# Cosine-phi conductance and quasiparticle dissipation

## Result

A tunnel junction between two identical BCS superconductors has gap $\Delta$, temperature $T$, normal-state conductance $G_N$ and static phase difference $\phi$. A small voltage of angular frequency $\omega$, with $0<\hbar\omega<2\Delta$, meets the dissipative admittance

$$
\mathrm{Re}\,Y(\omega,\phi)=\frac{2G_N}{\hbar\omega}\int_\Delta^\infty dE\,
\frac{\left(EE'+\Delta^2\cos\phi\right)\,[f(E)-f(E')]}{\sqrt{E^2-\Delta^2}\,\sqrt{E'^2-\Delta^2}},\qquad E'=E+\hbar\omega ,
$$

where $f(E)=1/(e^{E/k_BT}+1)$. Equivalently,

$$
\mathrm{Re}\,Y=G_0(\omega)\,[1+\varepsilon(\omega)\cos\phi],\qquad 0<\varepsilon<1 .
$$

With $\theta=k_BT/\Delta$ and $q=\hbar\omega/\Delta$, the coefficient obeys

$$
0<\frac1\varepsilon-1\le q+\left(1+e^{-1/\theta}\right)^2\left(\theta+\tfrac34\theta^2+\tfrac12\theta q\right).
$$

Hence $\varepsilon\to+1$ when $k_BT/\Delta$ and $\hbar\omega/\Delta$ both tend to zero. The ratio of the loss at $\phi=\pi$ to the loss at $\phi=0$ is $(1-\varepsilon)/(1+\varepsilon)$, which then tends to zero.

For $\theta\to0$ at fixed $\nu=\hbar\omega/k_BT$, the leading forms are

$$
G_0\simeq G_N\frac{2\Delta}{\hbar\omega}\,e^{-\Delta/k_BT}\sinh\frac\nu2\,K_0\!\left(\frac\nu2\right),\qquad
1-\varepsilon\simeq\frac{\hbar\omega}{\Delta}\,\frac{K_1(\nu/2)}{K_0(\nu/2)},
$$

with $K_0$ and $K_1$ the modified Bessel functions of the second kind.

## Premises and conventions

1. Each electrode is a time-reversal-invariant BCS superconductor with isotropic gap magnitude $\Delta>0$. The normal densities of states per spin, $N_L$ and $N_R$, are constant, and the normal-state energy $\xi$, measured from the electrochemical potential, runs over the whole real line.
2. Tunnelling conserves spin and is treated to lowest order. Its squared matrix element has the state-independent value $|t|^2$.
3. Quasiparticles have the equilibrium occupation $f$ at temperature $T$.
4. The elementary charge is $e>0$. The gap phases are $\chi_L,\chi_R$, with $\phi=\chi_R-\chi_L$. The voltage is defined by $eV=\mu_L-\mu_R$, the difference of electrochemical potentials. Since $\hbar\dot\chi=-2\mu$ in each electrode, $\dot\phi=(2e/\hbar)V$.
5. The phase is $\phi+a\cos\omega t$ with $a\to0$. The voltage amplitude is therefore $V_0=\hbar\omega a/2e$, and the mean absorbed power is $P=\tfrac12\mathrm{Re}\,Y\,V_0^2$.

## Proof

### Step 1: the tunnelling operator

Let $c$ and $d$ annihilate electrons in the left and right electrodes. The substitution $c\to e^{i\chi_L/2}c$, $d\to e^{i\chi_R/2}d$ makes both gaps real. Its time derivative cancels the electrochemical potentials, because $\hbar\dot\chi=-2\mu$. The phase difference then appears in the tunnelling term. Time reversal gives $t_{-k,-p}=t_{kp}^*$, so

$$
H_T=\sum_{kp}\left[e^{i\phi/2}\left(t_{kp}c^\dagger_{k\uparrow}d_{p\uparrow}+t^*_{kp}c^\dagger_{-k\downarrow}d_{-p\downarrow}\right)+\text{h.c.}\right].
$$

Introduce the two-component fields $\Psi_k=(c_{k\uparrow},c^\dagger_{-k\downarrow})^T$ and $D_p=(d_{p\uparrow},d^\dagger_{-p\downarrow})^T$. The Hermitian conjugate of the spin-down term is $t_{kp}e^{-i\phi/2}d^\dagger_{-p\downarrow}c_{-k\downarrow}$. Exchanging its two anticommuting operators gives a minus sign, and therefore

$$
H_T=\sum_{kp}\left[t_{kp}\Psi_k^\dagger M D_p+\text{h.c.}\right],\qquad
M=\begin{pmatrix}e^{i\phi/2}&0\\0&-e^{-i\phi/2}\end{pmatrix}.
$$

The oscillating phase adds $a\cos\omega t\;\partial H_T/\partial\phi$ to first order in $a$. The matrix in this perturbation is

$$
M'=\frac{\partial M}{\partial\phi}=\frac i2\,U,\qquad U=\begin{pmatrix}e^{i\phi/2}&0\\0&e^{-i\phi/2}\end{pmatrix}.
$$

The minus sign in $M$ has been cancelled by the opposite sign of the derivative. This cancellation fixes the sign of the cosine term.

### Step 2: spectral matrices of the electrodes

In the two-component basis each electrode has the matrix $h=\xi\tau_3+\Delta\tau_1$, where $\tau_i$ are Pauli matrices. Since $h^2=\xi^2+\Delta^2\equiv\mathcal E^2$, its eigenvalues are $\pm\mathcal E$, with projectors $(1\pm h/\mathcal E)/2$.

For $E>\Delta$, two values $\xi=\pm\sqrt{E^2-\Delta^2}$ have $\mathcal E=E$. At each of them $|d\xi/d\mathcal E|=E/\sqrt{E^2-\Delta^2}$. Adding the two projectors removes the term odd in $\xi$:

$$
\int_{-\infty}^{\infty}d\xi\,\delta(E-h)=\frac{E+\Delta\tau_1}{\sqrt{E^2-\Delta^2}} .
$$

For $E<-\Delta$ the lower projector gives the same expression multiplied by $-1$. The integral vanishes for $|E|<\Delta$. In all cases it can be written $n(E)+p(E)\tau_1$, with

$$
n(E)=\frac{|E|}{\sqrt{E^2-\Delta^2}},\qquad p(E)=\frac{\Delta\,\mathrm{sgn}E}{\sqrt{E^2-\Delta^2}}\qquad(|E|>\Delta).
$$

### Step 3: electron-hole interference

The transition probability from energy $E$ to $E'$, summed over states at those energies, contains the trace

$$
\mathrm{Tr}\left\{M'[n(E)+p(E)\tau_1]M'^\dagger[n(E')+p(E')\tau_1]\right\}
=\tfrac12\left[n(E)n(E')+p(E)p(E')\cos\phi\right].
$$

To obtain it, note that $U\tau_1U^\dagger$ has off-diagonal elements $e^{i\phi}$ and $e^{-i\phi}$. Its product with $\tau_1$ has trace $2\cos\phi$, the product of the two unit matrices has trace $2$, and the mixed terms are traceless. The prefactor from $M'$ and $M'^\dagger$ is $\tfrac14$.

The cosine is an interference term. For positive energies the eigenvectors are $(\cos\frac\alpha2,\sin\frac\alpha2)$, with $\cos\alpha=\xi/E$ and $\sin\alpha=\Delta/E$. The amplitude between two of them is proportional to

$$
\cos\tfrac\alpha2\cos\tfrac{\alpha'}2\,e^{i\phi/2}+\sin\tfrac\alpha2\sin\tfrac{\alpha'}2\,e^{-i\phi/2}.
$$

The first term is the electron contribution and the second the hole contribution. Averaging the squared modulus over the two signs of $\xi$, which exchange $\alpha$ and $\pi-\alpha$, gives $\frac12[1+(\Delta^2/EE')\cos\phi]$. At both gap edges $\alpha=\alpha'=\pi/2$, so the amplitude is $\cos(\phi/2)$ and vanishes at $\phi=\pi$.

### Step 4: absorbed power

The part of the perturbation that absorbs a quantum $\hbar\omega$ has amplitude $a/2$. Fermi's golden rule gives the rate of absorption minus emission. The occupation factor is

$$
f(E)[1-f(E')]-f(E')[1-f(E)]=f(E)-f(E').
$$

Transitions from right to left and from left to right contribute equally, since the trace is even in $\phi$. Therefore

$$
P=\hbar\omega\,\frac{2\pi}{\hbar}\left(\frac a2\right)^2\,2|t|^2N_LN_R\,\frac J2,
$$

$$
J=\int dE\,[f(E)-f(E')]\,[n(E)n(E')+p(E)p(E')\cos\phi],
$$

where the integral covers energies with $|E|>\Delta$ and $|E'|>\Delta$. Using $\mathrm{Re}\,Y=2P/V_0^2$ and $V_0=\hbar\omega a/2e$,

$$
\mathrm{Re}\,Y=\frac{4\pi e^2|t|^2N_LN_R}{\hbar}\,\frac{J}{\hbar\omega}.
$$

In the normal state $n=1$ and $p=0$. Then $J=\int dE\,[f(E)-f(E+\hbar\omega)]=\hbar\omega$, which identifies the prefactor as $G_N$.

### Step 5: reduction to positive energies

For $\hbar\omega<2\Delta$, an energy below $-\Delta$ cannot be raised above $+\Delta$. Thus $E$ and $E'$ have the same sign, and $p(E)p(E')$ is positive. On the negative branch set $E=-(x+\hbar\omega)$ and $E'=-x$, with $x>\Delta$. Since $f(-x)=1-f(x)$,

$$
f(-x-\hbar\omega)-f(-x)=f(x)-f(x+\hbar\omega).
$$

The negative branch therefore equals the positive one. Their sum supplies the factor 2 and proves the formula for $\mathrm{Re}\,Y$.

### Step 6: the coefficient of the cosine

Define the positive weight

$$
w(E)=\frac{f(E)-f(E')}{\sqrt{E^2-\Delta^2}\sqrt{E'^2-\Delta^2}} .
$$

Separating the phase-independent term gives

$$
G_0=\frac{2G_N}{\hbar\omega}\int_\Delta^\infty EE'w\,dE,\qquad
\varepsilon=\frac{\int_\Delta^\infty\Delta^2w\,dE}{\int_\Delta^\infty EE'w\,dE}.
$$

Since $EE'>\Delta^2$, $0<\varepsilon<1$. Put $E=\Delta(1+\theta u)$ and let angle brackets denote the average with weight $w$. Then $E'=\Delta(1+\theta u+\theta\nu)$, $\theta\nu=q$, and

$$
\frac1\varepsilon-1=2\theta\langle u\rangle+q+\theta^2\langle u^2\rangle+\theta q\langle u\rangle .
$$

To bound the averages, factor the occupation difference:

$$
f(E)-f(E')=\frac{e^{-E/k_BT}(1-e^{-\nu})}{(1+e^{-E/k_BT})(1+e^{-E'/k_BT})}.
$$

Apart from constants, the weight is the product of three functions:

- $m(u)=e^{-u}u^{-1/2}$;
- $s(u)=[(2+\theta u)(u+\nu)(2+\theta u+q)]^{-1/2}$, which decreases with $u$;
- $g(u)=[(1+e^{-E/k_BT})(1+e^{-E'/k_BT})]^{-1}$, which lies between $(1+e^{-1/\theta})^{-2}$ and 1.

The bounds on $g$ allow it to raise an average of $u$ or $u^2$ by at most the factor $(1+e^{-1/\theta})^2$. Chebyshev's integral inequality shows that the decreasing factor $s$ cannot raise these averages. With weight $m$ alone, the averages of $u$ and $u^2$ are $\frac12$ and $\frac34$, from ratios of gamma functions. Hence

$$
\langle u\rangle\le\tfrac12\left(1+e^{-1/\theta}\right)^2,\qquad
\langle u^2\rangle\le\tfrac34\left(1+e^{-1/\theta}\right)^2 .
$$

Substitution proves the stated bound and the limit $\varepsilon\to+1$.

### Step 7: leading low-temperature forms

Let $\theta\to0$ at fixed $\nu$. The exponential $e^{-u}$ supplies an integrable bound, so the limit may be taken inside the integrals. The weight becomes proportional to $e^{-u}/\sqrt{u(u+\nu)}$. The substitution $u+\nu/2=(\nu/2)\cosh z$ gives

$$
\int_0^\infty\frac{e^{-u}\,du}{\sqrt{u(u+\nu)}}=e^{\nu/2}K_0\!\left(\frac\nu2\right),\qquad
\int_0^\infty\frac{(2u+\nu)e^{-u}\,du}{\sqrt{u(u+\nu)}}=\nu e^{\nu/2}K_1\!\left(\frac\nu2\right).
$$

In $G_0$, the factor $EE'/\sqrt{(E+\Delta)(E'+\Delta)}$ tends to $\Delta/2$. Together with $1-e^{-\nu}=2e^{-\nu/2}\sinh(\nu/2)$, the first integral yields the stated $G_0$. The ratio of the two integrals is $\langle2u+\nu\rangle$. Since $1/\varepsilon-1$ equals $\theta\langle2u+\nu\rangle$ to first order in $\theta$, the stated form of $1-\varepsilon$ follows. $\square$

## Linewidth of the plasma resonance

Place the junction, of capacitance $C$ and critical current $I_c$, in a superconducting loop of inductance $L$. The reactive response is modelled by $C$, $L$ and the static relation $I=I_c\sin\phi$. A small phase change gives $\delta I=I_c\cos\phi\,\delta\phi$, so the total inverse inductance is $1/L+(2eI_c/\hbar)\cos\phi$. With $b=\hbar/(2eI_cL)$,

$$
\omega_p^2(\phi)=\omega_J^2(b+\cos\phi),\qquad \omega_J^2=\frac{2eI_c}{\hbar C}.
$$

For $b>1$ the total inverse inductance is positive at every phase. An applied flux of zero or half a flux quantum $h/2e$ then sets $\phi=0$ or $\phi=\pi$, where the static current vanishes.

Let $G=\mathrm{Re}\,Y(\omega_p,\phi)$, taken as constant across the line. For a current drive of fixed amplitude, the absorbed power is proportional to $G/(G^2+B^2)$, where $B=\omega C-C\omega_p^2/\omega$. Half maximum occurs at $B=\pm G$, or $C\omega^2\mp G\omega-C\omega_p^2=0$. The two positive roots differ by

$$
\kappa=\frac{G}{C}=\frac{G_0(\omega_p)}{C}\left[1+\varepsilon(\omega_p)\cos\phi\right].
$$

This is the full width at half maximum in angular frequency.

For identical BCS electrodes in lowest-order tunnelling, the Ambegaokar-Baratoff relation is $I_c=(\pi\Delta G_N/2e)\tanh(\Delta/2k_BT)$. With $\tau=C/G_N$ it gives

$$
\omega_J^2=\frac{\pi\Delta}{\hbar\tau}\tanh\frac{\Delta}{2k_BT},\qquad
\kappa=\frac1\tau\,\frac{G}{G_N}.
$$

## Numerical illustration

Consider a model junction of two identical superconducting metal films separated by an oxide barrier, at $T=$ 2 K. The assumed parameters are a gap $\Delta=$ 1.4 meV at this temperature, a time constant $\tau=$ 1 ns and an inductance ratio $b=$ 3.

The substitution $E=\Delta(1+x^2)$ removes the square-root singularity at the gap edge:

$$
\frac{G_0}{G_N}=\frac4q\int_0^\infty dx\,\frac{(1+x^2)(1+x^2+q)\,[f(E)-f(E')]}{\sqrt{(2+x^2)(x^2+q)(2+x^2+q)}} .
$$

The numerator of $\varepsilon$ follows by replacing $(1+x^2)(1+x^2+q)$ with 1. Here $\theta=$ 0.123, and the integrals give:

| Quantity | $\phi=0$ | $\phi=\pi$ |
|---|---:|---:|
| $\omega_p/2\pi$ (GHz) | 26.0 | 18.4 |
| $\hbar\omega_p/\Delta$ | 0.0768 | 0.0543 |
| $\varepsilon(\omega_p)$ | 0.852 | 0.874 |
| $G_0/(2\pi C)$, cosine term omitted (kHz) | 587 | 710 |
| $\kappa/2\pi$ (kHz) | 1090 | 89.7 |

The cosine term broadens the model's line at $\phi=0$ and narrows it at $\phi=\pi$. The width at $\phi=\pi$ is 0.0825 times the width at $\phi=0$. This ratio includes the change of resonance frequency. At the fixed frequency of the $\phi=\pi$ resonance, the cosine term alone multiplies the width by $1-\varepsilon=$ 0.126.

The linewidth with the cosine term is compared with the width without it as the phase varies, each taken at the resonance frequency $\omega_p(\phi)$, for $T=$ 2 K, $\Delta=$ 1.4 meV, $\tau=$ 1 ns and $b=$ 3. With the term, the width falls steeply from $\phi=0$ to $\phi=\pi$; without it, the width rises slightly because the resonance frequency falls. The two curves cross at $\phi=\pi/2$, where the cosine vanishes.

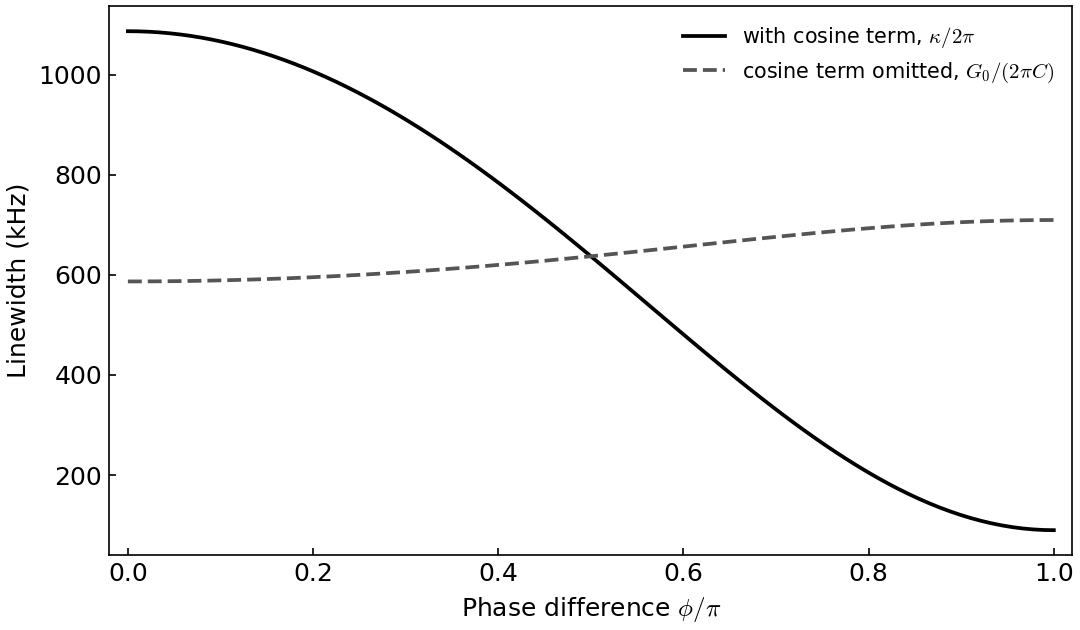

